# A ceiling on the midplane electron density

**Statement.** An undoped film fills $-d/2\le x\le d/2$ between two identical electron-injecting contacts. In equilibrium

$$n(x)=\frac{n_{\rm mid}}{\cos^2\!\big(x/(\sqrt2\,L_{\rm mid})\big)},\qquad L_{\rm mid}=\sqrt{\frac{\varepsilon kT}{q^2 n_{\rm mid}}},$$

and for every finite contact density

$$n_{\rm mid}<n_{\max}=\frac{2\pi^2\varepsilon kT}{q^2d^2}.$$

The comments below derive both lines from a model with a single mode.

**Comment 1, on "undoped" and "equilibrium".** The premises are these. Electrons are the sole charge in the film: dopants, holes and trapped charge are left out. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and the effective density of states $N_c$ are uniform, the Fermi level $E_F$ is flat, and Boltzmann statistics hold at every density. The elementary charge $q$ is positive and $\phi$ is the electrostatic potential, so $n\propto e^{q\phi/kT}$ and $\phi''=qn/\varepsilon$. Each contact fixes the density at its plane,

$$n_c=N_c\,e^{-\Phi_B/kT},$$

where the barrier $\Phi_B$ is the conduction-band edge at the contact minus $E_F$.

**Comment 2, on "midplane".** Symmetry of the contacts gives symmetry of the density because the solution is unique. Put $u=\ln(n/n_c)$. Then

$$u''=\frac{q^2n_c}{\varepsilon kT}\,e^{u},\qquad u(\pm d/2)=0.$$

If $u_1$ and $u_2$ both solve this, integration by parts gives

$$\int (u_1'-u_2')^2dx=-\frac{q^2n_c}{\varepsilon kT}\int(u_1-u_2)(e^{u_1}-e^{u_2})\,dx\le0 .$$

The left side cannot be negative, so $u_1=u_2$. Reflection in $x=0$ turns a solution into a solution, hence $u$ is even and $u'(0)=0$. Since $u''>0$, the midplane holds the lowest density.

**Comment 3, on the cosine: one mode suffices.** Take $y=n^{-1/2}$ as the unknown. Then $u=-2\ln y+\text{const}$, and Poisson's equation becomes

$$y'^2-y\,y''=C,\qquad C=\frac{q^2}{2\varepsilon kT}.$$

Differentiation gives $y'y''-y\,y'''=0$, which says that $y''/y$ is constant. At the midplane $y'=0$ and $y^2=1/n_{\rm mid}$, so the constant is $-Cn_{\rm mid}$. Therefore

$$y''=-k^2y,\qquad k^2=Cn_{\rm mid}=\frac{1}{2L_{\rm mid}^2},\qquad y=\frac{\cos kx}{\sqrt{n_{\rm mid}}}.$$

The nonlinear problem has been reduced, without approximation, to one cosine. Squaring and inverting $y$ returns the stated density.

**Comment 4, on "ceiling".** A finite density requires $y>0$ throughout the film, contacts included. With $\theta=kd/2$ this means $\theta<\pi/2$. Evaluating the mode at the midplane and at a contact gives the complete solution in parametric form:

$$\frac{n_{\rm mid}}{n_{\max}}=\Big(\frac{2\theta}{\pi}\Big)^2,\qquad \frac{n_c}{n_{\rm mid}}=\frac1{\cos^2\theta},\qquad 0<\theta<\frac{\pi}{2}.$$

The product of the two ratios, $n_c/n_{\max}$, rises steadily from zero to infinity. Each barrier thus selects one $\theta$, and a lower barrier selects a larger one. The ceiling is the limit $\theta\to\pi/2$, in which $y$ vanishes at both contacts: $k^2=\pi^2/d^2$ is then the lowest eigenvalue of $-d^2/dx^2$ with zero boundary values.

**Comment 5, with numbers.** Consider a germanium film with $d=$ 30 nm at 200 K. The compiled static dielectric constant is 16.2 (Ioffe Institute, listed for 300 K); keeping it at the film temperature is a premise. The ceiling is

$n_{\max}=$ 3.38 × 10¹⁷ cm⁻³,

and the Debye length at that density is $d/(\sqrt2\,\pi)=$ 6.75 nm.

To translate densities into barriers, the model uses an assumed $N_c=$ 5 × 10¹⁸ cm⁻³. Three angles have simple closed forms:

| $\theta$ | $n_{\rm mid}/n_{\max}$ | $n_c/n_{\rm mid}$ | $n_{\rm mid}$ (cm⁻³) | $n_c$ (cm⁻³) | $\Phi_B$ (meV) |
|---|---|---|---|---|---|
| $\pi/6$ | 1/9 | 4/3 | 3.76 × 10¹⁶ | 5.01 × 10¹⁶ | 79.3 |
| $\pi/4$ | 1/4 | 2 | 8.46 × 10¹⁶ | 1.69 × 10¹⁷ | 58.4 |
| $\pi/3$ | 4/9 | 4 | 1.50 × 10¹⁷ | 6.02 × 10¹⁷ | 36.5 |

From the first row to the last the contact density grows by a factor of 12, the midplane density by a factor of 4.

The ceiling on density is also a floor on the band edge. At the midplane

$$E_C(0)-E_F=kT\ln\frac{N_c}{n_{\rm mid}}>kT\ln\frac{N_c}{n_{\max}},$$

and the right side is 46.4 meV in this model. Lowering $\Phi_B$ below that value leaves a hump in the band between the contacts.

**Comment 6, comparison with the general statement.** The ceiling also follows without the cosine. Let $\psi=\ln(n/n_{\rm mid})$. Multiplying $\psi''=e^\psi/L_{\rm mid}^2$ by $\psi'$ and integrating from the midplane gives $\psi'^2=2(e^\psi-1)/L_{\rm mid}^2$. Hence, with $\psi_c=\ln(n_c/n_{\rm mid})$,

$$\frac d2=L_{\rm mid}\int_0^{\psi_c}\frac{d\psi}{\sqrt{2(e^\psi-1)}} .$$

The substitution $e^\psi=1+v^2$ turns the integrand into $\sqrt2\,dv/(1+v^2)$. As $n_c\to\infty$ the integral tends to the finite value $\pi/\sqrt2$, so $d\to\sqrt2\,\pi L_{\rm mid}$. Solving for $n_{\rm mid}$ reproduces $n_{\max}$. For $n_c=4n_{\rm mid}$ the integral is $\sqrt2\,\pi/3$, which is the last row of the table. The one-mode model and the general statement agree at finite barrier and in the limit.

**Comment 7, on the approach to the ceiling.** Put $\theta=\pi/2-\delta$ with small $\delta$. Then $n_c\simeq n_{\max}/\delta^2$ and $n_{\rm mid}\simeq n_{\max}(1-4\delta/\pi)$, so to leading order

$$1-\frac{n_{\rm mid}}{n_{\max}}\simeq\frac4\pi\sqrt{\frac{n_{\max}}{n_c}} .$$

Halving the remaining gap takes four times the contact density.

**Comment 8, on what is capped.** The bound concerns the midplane, not the total charge. The average density is

$$\bar n=\frac1d\int_{-d/2}^{d/2}n\,dx=n_{\rm mid}\,\frac{\tan\theta}{\theta},$$

which diverges as $\theta\to\pi/2$. At $\theta=\pi/3$ it is 1.65 times $n_{\rm mid}$.

**Comment 9, on choosing the small model.** A single grid point for the potential loses the ceiling. Replace $u''(0)$ by the three-point difference with spacing $d/2$:

$$\frac{8}{d^2}\ln\frac{n_c}{n_{\rm mid}}=\frac{q^2n_{\rm mid}}{\varepsilon kT}
\quad\Rightarrow\quad
n_{\rm mid}=A\,W\!\Big(\frac{n_c}{A}\Big),\qquad A=\frac{8\varepsilon kT}{q^2d^2},$$

where $W$ is the Lambert function, defined by $We^W=z$. This $n_{\rm mid}$ grows without bound. It crosses $n_{\max}$ at $n_c=e^{\pi^2/4}n_{\max}$, which is 11.8 times the ceiling. The mode in $y=n^{-1/2}$ keeps the ceiling because an infinite contact density becomes the finite boundary value $y=0$.

Replacing $u''(0)$ by the three-point difference is tested here by plotting $n_{\rm mid}/n_{\max}$ against $n_c/n_{\max}$ for the single grid point and for the exact mode; in these ratios $d$, $T$ and $\varepsilon$ drop out. The two curves merge at low contact density. At high contact density the mode levels off below the ceiling, while the grid-point result crosses it at $n_c/n_{\max}=$ 11.8 and keeps rising.

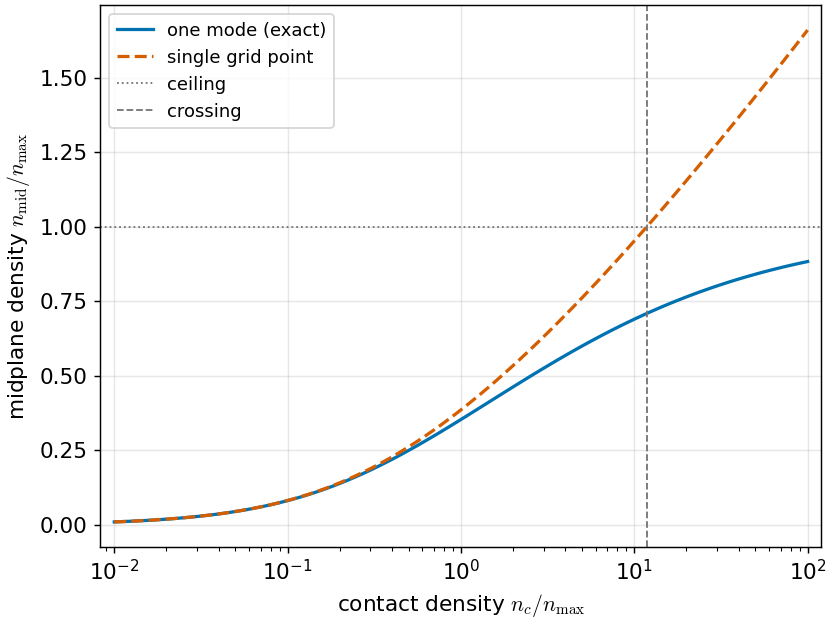

